# Melting from a warm wall: Neumann's solution of the one-phase Stefan problem

I consider a solid that fills $x>0$ and is initially at its melting temperature $T_m$. From $t=0$ on, the wall at $x=0$ is held at a constant temperature $T_w>T_m$, and a liquid layer $0<x<s(t)$ grows from $s(0)=0$. My results hold under four premises.

1. The front $x=s(t)$ is plane and sharp, and its temperature is $T_m$.
2. Solid and liquid have the same constant density $\rho$. The liquid is at rest at constant pressure, and heat moves through it by Fourier's law.
3. The conductivity $k$ and specific heat $c$ of the liquid, and the latent heat per unit mass $L$, are positive constants.
4. The solid stays at $T_m$ and therefore carries no heat flux. This is the one-phase premise.

I define the excess temperature, the wall superheat, the thermal diffusivity and the Stefan number by

$$\theta=T-T_m,\qquad \Delta T=T_w-T_m>0,\qquad \alpha=\frac{k}{\rho c},\qquad \mathrm{St}=\frac{c\,\Delta T}{L}.$$

The heat flux $q=-k\theta_x$ is positive in the direction of increasing $x$, and amounts of heat are per unit wall area. Subscripts $x$ and $t$ on $\theta$ denote partial derivatives, and a dot denotes a time derivative. For the error function I use

$$\operatorname{erf}z=\frac{2}{\sqrt\pi}\int_0^z e^{-w^2}dw,\qquad \operatorname{erfc}z=1-\operatorname{erf}z .$$

## Problem 1. The condition at the front

*Derive the equations for $\theta(x,t)$ and $s(t)$. Then solve them in the quasi-steady approximation, defined by dropping the heat capacity of the liquid.*

**Solution.** I measure enthalpy from the solid at $T_m$. The enthalpy per unit volume is then zero in the solid and $\rho(L+c\theta)$ in the liquid. Local conservation of energy in the liquid, $\rho c\,\theta_t=-\partial q/\partial x$, gives

$$\theta_t=\alpha\,\theta_{xx},\qquad 0<x<s(t), \tag{1}$$

with the boundary values

$$\theta(0,t)=\Delta T,\qquad \theta(s(t),t)=0. \tag{2}$$

Since $s(t)$ is unknown, I need one more condition, and I take it from the enthalpy of the whole layer,

$$H(t)=\int_0^{s(t)}\rho\,(L+c\theta)\,dx .$$

I differentiate with Leibniz's rule. The moving limit contributes $\rho L\dot s$, because $\theta$ vanishes there, and (1) turns the remaining integral into boundary terms:

$$\dot H=\rho L\dot s+k\,\theta_x(s^-,t)-k\,\theta_x(0,t).$$

Here $s^-$ denotes the liquid side of the front. No heat leaves into the solid, so $\dot H$ equals the wall flux $-k\theta_x(0,t)$. What remains is the Stefan condition,

$$\rho L\,\dot s=-k\,\theta_x(s^-,t). \tag{3}$$

In the quasi-steady approximation (1) becomes $\theta_{xx}=0$, and (2) gives the straight line $\theta=\Delta T(1-x/s)$. Condition (3) then reads $\rho L\,s\dot s=k\Delta T$. I integrate from $s(0)=0$ and call the resulting position $s_q$:

$$s_q^2=\frac{2k\,\Delta T}{\rho L}\,t=2\,\mathrm{St}\,\alpha t. \tag{4}$$

## Problem 2. The Green's function of the half-line

*Construct the Green's function of the diffusion equation on $x>0$ that vanishes at the wall. Use it to find the response to a step in wall temperature in a medium without latent heat.*

**Solution.** I start from the heat kernel of the whole line,

$$K(x,t)=\frac{1}{\sqrt{4\pi\alpha t}}\exp\left(-\frac{x^2}{4\alpha t}\right).$$

It satisfies $K_t=\alpha K_{xx}$ for $t>0$, has unit integral over $x$, and tends to $\delta(x)$ as $t\to0^+$. Because $K$ is even in $x$, a source at $x'>0$ and an opposite image at $-x'$ cancel at the wall. The image lies outside the half-line, so the Green's function is

$$G(x,x',t)=K(x-x',t)-K(x+x',t). \tag{5}$$

Next I propagate an initial value equal to 1 on the whole half-line. With $w=(x'\mp x)/(2\sqrt{\alpha t})$ in the two terms I get

$$\int_0^\infty G(x,x',t)\,dx'=\frac{1}{\sqrt\pi}\left(\int_{-\eta}^\infty-\int_\eta^\infty\right)e^{-w^2}dw=\operatorname{erf}\eta,$$

where

$$\eta=\frac{x}{2\sqrt{\alpha t}}. \tag{6}$$

Thus $\operatorname{erf}\eta$ solves the diffusion equation with wall value 0 and initial value 1. Subtracting it from the constant solution 1 exchanges these two values. The response to the step is therefore

$$\theta_0(x,t)=\Delta T\operatorname{erfc}\eta. \tag{7}$$

## Problem 3. The similarity profile

*Show that (1)–(3) are invariant under a rescaling of length and time. Find the form of an invariant solution and its temperature profile.*

**Solution.** Suppose that $\theta$ and $s$ solve the problem. For any $b>0$ I form

$$\tilde\theta(x,t)=\theta(bx,b^2t),\qquad \tilde s(t)=\frac{s(b^2t)}{b}.$$

Both sides of (1) acquire a factor $b^2$, both sides of (3) acquire a factor $b$, and the boundary values (2) and the initial thickness are unchanged. The rescaled pair is again a solution.

I look for a solution that coincides with all its rescaled copies. Choosing $b$ so that $b^2t$ equals a fixed reference time shows that $s$ is then proportional to $\sqrt t$ and that $\theta$ is a function of $x/\sqrt t$. I write

$$s(t)=2\lambda\sqrt{\alpha t},\qquad \theta=\Delta T\,f(\eta), \tag{8}$$

with a dimensionless constant $\lambda>0$. In the variable $\eta$ the liquid occupies the fixed interval $0<\eta<\lambda$.

The chain rule gives $\theta_t=-\Delta T\,\eta f'/(2t)$ and $\alpha\theta_{xx}=\Delta T f''/(4t)$, so (1) and (2) become

$$f''+2\eta f'=0,\qquad f(0)=1,\qquad f(\lambda)=0 .$$

One integration makes $f'$ proportional to $e^{-\eta^2}$, and a second gives $f=A+B\operatorname{erf}\eta$, a combination of the two solutions used in Problem 2. The wall value fixes $A=1$, and the front value fixes $B=-1/\operatorname{erf}\lambda$. Returning to $T=T_m+\Delta T f$, I obtain

$$T(x,t)=T_w-\Delta T\,\frac{\operatorname{erf}\left(x/(2\sqrt{\alpha t})\right)}{\operatorname{erf}\lambda},\qquad 0\le x\le s(t). \tag{9}$$

Since $f'<0$, the temperature falls monotonically from $T_w$ to $T_m$. Since $f''=-2\eta f'>0$ inside the layer, the profile is convex and lies below the straight line joining its end points.

## Problem 4. The equation for the front constant

*Determine $\lambda$ from the Stefan condition, and show that each positive Stefan number gives one positive root.*

**Solution.** Differentiating (9), I find the flux in the liquid:

$$q(x,t)=\frac{k\,\Delta T}{\sqrt{\pi\alpha t}}\,\frac{e^{-\eta^2}}{\operatorname{erf}\lambda}. \tag{10}$$

The front velocity from (8) is $\dot s=\lambda\sqrt{\alpha/t}$. At $\eta=\lambda$, condition (3) becomes

$$\rho L\lambda\sqrt{\frac{\alpha}{t}}=\frac{k\,\Delta T}{\sqrt{\pi\alpha t}}\,\frac{e^{-\lambda^2}}{\operatorname{erf}\lambda}.$$

The factor $t^{-1/2}$ cancels, so a constant $\lambda$ can satisfy the condition at all times. With $k=\rho c\alpha$ I arrive at

$$\boxed{\lambda\,e^{\lambda^2}\operatorname{erf}\lambda=\frac{\mathrm{St}}{\sqrt\pi}} \tag{11}$$

Equations (8), (9) and (11) together are Neumann's solution.

To count the roots, I substitute $w=\lambda v$ in the definition of the error function. Equation (11) takes the form

$$\mathrm{St}=2\lambda^2\int_0^1 e^{\lambda^2(1-v^2)}\,dv. \tag{12}$$

The right side is continuous and vanishes at $\lambda=0$. For $\lambda>0$ it is a product of two positive, strictly increasing factors, and it grows without bound because the integral exceeds 1. It therefore takes each positive value once. There is one solution of the form (8) for each $\mathrm{St}>0$, and its $\lambda$ increases with $\mathrm{St}$.

## Problem 5. The front as a moving heat sink

*Represent the temperature with the Green's function (5). For a front $s=2\lambda\sqrt{\alpha t}$, recover (11) without using the profile (9).*

**Solution.** I extend $\theta$ to the whole half-line by setting it to zero in the solid. The extended function satisfies (1) on both sides of the front. It is continuous there, so $\theta_t$ contains no delta function. Its slope jumps from $-\rho L\dot s/k$ to zero, by (3), so $\theta_{xx}$ contains the term $(\rho L\dot s/k)\,\delta(x-s)$. In the sense of distributions,

$$\theta_t-\alpha\theta_{xx}=-\frac{L}{c}\,\dot s\,\delta\left(x-s(t)\right).$$

For a prescribed $s(t)$ this is a linear problem on a fixed domain, with a sink that travels with the front. Its bounded solution is the wall response (7) plus the contribution of the sink, which Duhamel's principle supplies:

$$\theta(x,t)=\Delta T\operatorname{erfc}\eta-\frac{L}{c}\int_0^t G\left(x,s(\tau),t-\tau\right)\dot s(\tau)\,d\tau. \tag{13}$$

I call the value of the integral at $x=s(t)$ by the name $J$. The requirement $\theta(s(t),t)=0$ then says

$$J=\mathrm{St}\operatorname{erfc}\lambda. \tag{14}$$

To evaluate $J$, I put $\tau=tu^2$. Then $s(\tau)=2\lambda u\sqrt{\alpha t}$ and $\dot s\,d\tau=2\lambda\sqrt{\alpha t}\,du$, and the time drops out:

$$J=\frac{\lambda}{\sqrt\pi}\int_0^1\left[\exp\left(-\lambda^2\frac{1-u}{1+u}\right)-\exp\left(-\lambda^2\frac{1+u}{1-u}\right)\right]\frac{du}{\sqrt{1-u^2}}.$$

In the first term I set $v^2=(1-u)/(1+u)$, and in the image term $v^2=(1+u)/(1-u)$. In both cases $|du|/\sqrt{1-u^2}=2\,|dv|/(1+v^2)$. The first term covers $0<v<1$ and the second covers $v>1$, so

$$J=\frac{2\lambda}{\sqrt\pi}\,e^{\lambda^2}D(\lambda),\qquad D(\lambda)=\left(\int_0^1-\int_1^\infty\right)\frac{e^{-\lambda^2(1+v^2)}}{1+v^2}\,dv .$$

At $\lambda=0$ each integral equals $\pi/4$, which gives $D(0)=0$. For $\lambda>0$, differentiation under the integral sign removes the denominator and leaves Gaussian integrals:

$$D'(\lambda)=-\sqrt\pi\,e^{-\lambda^2}\left(\operatorname{erf}\lambda-\operatorname{erfc}\lambda\right)=\frac{\pi}{2}\,\frac{d}{d\lambda}\left(\operatorname{erf}\lambda\,\operatorname{erfc}\lambda\right).$$

Hence $D=(\pi/2)\operatorname{erf}\lambda\,\operatorname{erfc}\lambda$, and

$$J=\sqrt\pi\,\lambda\,e^{\lambda^2}\operatorname{erf}\lambda\,\operatorname{erfc}\lambda .$$

I insert this in (14) and cancel the positive factor $\operatorname{erfc}\lambda$, which returns (11). The equation for $\lambda$ thus states that, at the front, the warming by the wall equals the cooling by all the latent heat absorbed up to that time.

## Problem 6. Small Stefan number, with error bounds

*Expand $\lambda^2$ in powers of $\mathrm{St}$. Bound the error of the two-term result and of the quasi-steady approximation.*

**Solution.** I use the variable $y=2\lambda^2$, for which $s^2=2y\alpha t$. Expanding the exponential in (12) requires the integrals $I_n=\int_0^1(1-v^2)^n\,dv$. Integration by parts gives $I_n=2n(I_{n-1}-I_n)$. Starting from $I_0=1$, I find

$$I_n=\frac{2^n\,n!}{(2n+1)!!},\qquad (2n+1)!!=1\cdot3\cdot5\cdots(2n+1).$$

The exponential series converges uniformly on the interval of integration, so I can integrate term by term:

$$\mathrm{St}=\sum_{n=0}^\infty\frac{y^{n+1}}{(2n+1)!!}=y+\frac{y^2}{3}+\frac{y^3}{15}+\cdots. \tag{15}$$

This function of $y$ is analytic and has slope 1 at the origin, so it has an analytic inverse near $\mathrm{St}=0$. I insert $y=\mathrm{St}+a_2\mathrm{St}^2+a_3\mathrm{St}^3+\cdots$ and compare powers. The second order gives $a_2+1/3=0$, and the third gives $a_3+2a_2/3+1/15=0$. Therefore $a_2=-1/3$, $a_3=7/45$, and

$$\lambda^2=\frac{\mathrm{St}}{2}\left(1-\frac{\mathrm{St}}{3}+\frac{7\,\mathrm{St}^2}{45}+O(\mathrm{St}^3)\right). \tag{16}$$

The leading term gives $s^2=2\,\mathrm{St}\,\alpha t$, which is the quasi-steady law (4).

For the bounds I use the positivity of the terms in (15). Keeping the first term gives $y<\mathrm{St}$. In the other direction, $(2n+1)!!\ge3^n$, with strict inequality for $n\ge2$. For $y<3$, comparison with the geometric series gives $\mathrm{St}<y/(1-y/3)$, which rearranges to $y>\mathrm{St}/(1+\mathrm{St}/3)$. For $y\ge3$ the same inequality holds because its right side is less than 3. For every positive Stefan number, then,

$$\frac{\mathrm{St}}{1+\mathrm{St}/3}<y<\mathrm{St}. \tag{17}$$

Since $1/(1+p)>1-p$ for $p>0$, the left inequality implies $y>\mathrm{St}(1-\mathrm{St}/3)$. To limit $y$ from above, I keep two terms of (15), insert the lower bound from (17), and use $(1+p)^{-2}>1-2p$:

$$y<\mathrm{St}-\frac{y^2}{3}<\mathrm{St}-\frac{\mathrm{St}^2}{3(1+\mathrm{St}/3)^2}<\mathrm{St}-\frac{\mathrm{St}^2}{3}+\frac{2\,\mathrm{St}^3}{9}.$$

Dividing by 2, I have the error of the two-term formula:

$$0<\lambda^2-\frac{\mathrm{St}}{2}\left(1-\frac{\mathrm{St}}{3}\right)<\frac{\mathrm{St}^3}{9}. \tag{18}$$

The front reaches a depth $d$ at the time $t_d=d^2/(4\lambda^2\alpha)$, whereas (4) gives $t_q=d^2/(2\,\mathrm{St}\,\alpha)$. Their ratio is $\mathrm{St}/y$, and (17) turns into

$$1<\frac{t_d}{t_q}<1+\frac{\mathrm{St}}{3}. \tag{19}$$

The quasi-steady approximation therefore underestimates the melting time, by less than $\mathrm{St}/3$ of its own value.

## Problem 7. Where the heat goes

*Find the heat drawn from the wall up to time $t$, and divide it into latent heat and heat that warms the liquid.*

**Solution.** I integrate the flux (10) at $x=0$ over time. Its $t^{-1/2}$ singularity is integrable, and with $k=\rho c\alpha$ the result is

$$Q(t)=\int_0^t q(0,\tau)\,d\tau=\frac{2\rho c\,\Delta T\sqrt{\alpha t}}{\sqrt\pi\,\operatorname{erf}\lambda}. \tag{20}$$

The latent part is $Q_L=\rho Ls=2\rho L\lambda\sqrt{\alpha t}$. Using (11), I find

$$\frac{Q_L}{Q}=\frac{\sqrt\pi\,\lambda\operatorname{erf}\lambda}{\mathrm{St}}=e^{-\lambda^2}. \tag{21}$$

I compute the sensible part $Q_S=\rho c\int_0^s\theta\,dx$ directly from the profile. An antiderivative of $\operatorname{erf}\eta$ is $\eta\operatorname{erf}\eta+e^{-\eta^2}/\sqrt\pi$, so

$$Q_S=2\rho c\,\Delta T\sqrt{\alpha t}\int_0^\lambda\left(1-\frac{\operatorname{erf}\eta}{\operatorname{erf}\lambda}\right)d\eta=2\rho c\,\Delta T\sqrt{\alpha t}\;\frac{1-e^{-\lambda^2}}{\sqrt\pi\,\operatorname{erf}\lambda}.$$

Comparison with (20) gives $Q_S=(1-e^{-\lambda^2})\,Q$. The two parts add up to $Q$, which confirms the energy balance, and their shares do not depend on time. The sensible share obeys $1-e^{-\lambda^2}<\lambda^2<\mathrm{St}/2$, where the last step is (17).

## Problem 8. Melting a paraffin layer from a warm wall

*To treat the melting of n-octadecane from a warm wall, take a model paraffin that obeys the four premises. Its parameters are assumed round values: $\rho$ = 800 kg/m³, $c$ = 2000 J/(kg K), $k$ = 0.15 W/(m K), $L$ = 250 kJ/kg and $T_m$ = 300 K. The layer is 20 mm thick and insulated at the back, and the wall is 20 K above the melting point. Find (a) the front constant, (b) the state of the melt after 3600 s, (c) the time and heat needed to melt the layer, (d) the dependence of that time on the superheat, and (e) the superheat that melts the layer in 7200 s.*

**Solution.** All numbers that follow belong to this model. The solid carries no flux, so the insulated back face imposes no further condition, and Neumann's solution holds until the front arrives there.

**(a)** The diffusivity is $\alpha$ = 0.0938 mm²/s and the Stefan number is $\mathrm{St}$ = 0.160. Solving (11) numerically, I get $\lambda$ = 0.2757, or $\lambda^2$ = 0.07603.

The leading term of (16) gives 0.08000 for $\lambda^2$, and two terms give 0.07573. The two-term value is too low by 2.9 × 10⁻⁴, within the bound 4.6 × 10⁻⁴ set by (18).

The exact $\lambda^2$ from (11), plotted against the Stefan number, bends away below the quasi-steady line $\mathrm{St}/2$ and stays a little above the lower bound $\mathrm{St}/[2(1+\mathrm{St}/3)]$ from (17). At the paraffin's value $\mathrm{St}$ = 0.160, marked by the vertical line, all the curves still lie close together. The two-term formula fails at larger Stefan numbers: it passes through a maximum at $\mathrm{St}=3/2$, while the exact root keeps rising.

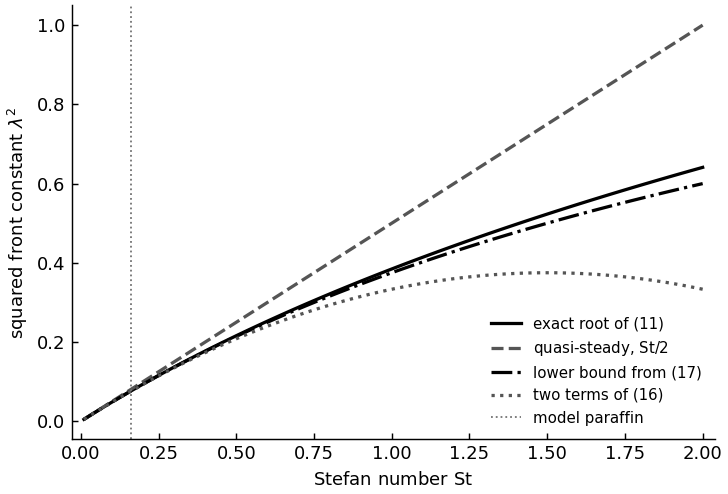

**(b)** After 3600 s, (8) puts the front at 10.1 mm, against 10.4 mm from the quasi-steady law (4). By (10), the flux is 304 W/m² at the wall and 281 W/m² at the front. The difference is the rate at which the liquid gains sensible heat.

Halfway between wall and front, $\eta=\lambda/2$ at all times, and (9) gives a temperature of 309.81 K. This is 0.19 K below the mean of $T_w$ and $T_m$, in agreement with the convexity found in Problem 3.

**(c)** The front reaches the back face at $t_d$ = 1.40 × 10⁴ s, while the quasi-steady time is $t_q$ = 1.33 × 10⁴ s. By (20), the wall has then supplied 4316 kJ/m². Of this, 4000 kJ/m² is latent heat and 316 kJ/m² is stored in the warm liquid. The sensible share is 7.32 %.

**(d)** I solve (11) again for three other superheats and list the ratio $t_d/t_q$ beside its upper bound from (19).

| $\Delta T$ (K) | $\mathrm{St}$ | $\lambda$ | $t_d$ (s) | $t_d/t_q$ | $1+\mathrm{St}/3$ |
|---|---|---|---|---|---|
| 5 | 0.0400 | 0.1405 | 5.40 × 10⁴ | 1.01326 | 1.01333 |
| 10 | 0.0800 | 0.1974 | 2.74 × 10⁴ | 1.02639 | 1.02667 |
| 20 | 0.160 | 0.2757 | 1.40 × 10⁴ | 1.05226 | 1.05333 |
| 40 | 0.320 | 0.3809 | 7350 | 1.10260 | 1.10667 |

By (15), the ratio $t_d/t_q=\mathrm{St}/y$ increases with $y$ and hence with the superheat. Since $t_q$ is proportional to $1/\Delta T$, doubling the superheat shortens the melting time by a factor smaller than 2. Between the last two rows that factor is 1.91.

**(e)** With the thickness and the time prescribed, (8) fixes the front constant directly: $\lambda=d/(2\sqrt{\alpha t_d})$ = 0.3849. Equation (11) then gives the superheat in closed form,

$$\Delta T=\frac{L}{c}\,\sqrt\pi\,\lambda\,e^{\lambda^2}\operatorname{erf}\lambda .$$

To melt the model layer in 7200 s, I need a superheat of 40.9 K, that is, a wall held at 340.9 K.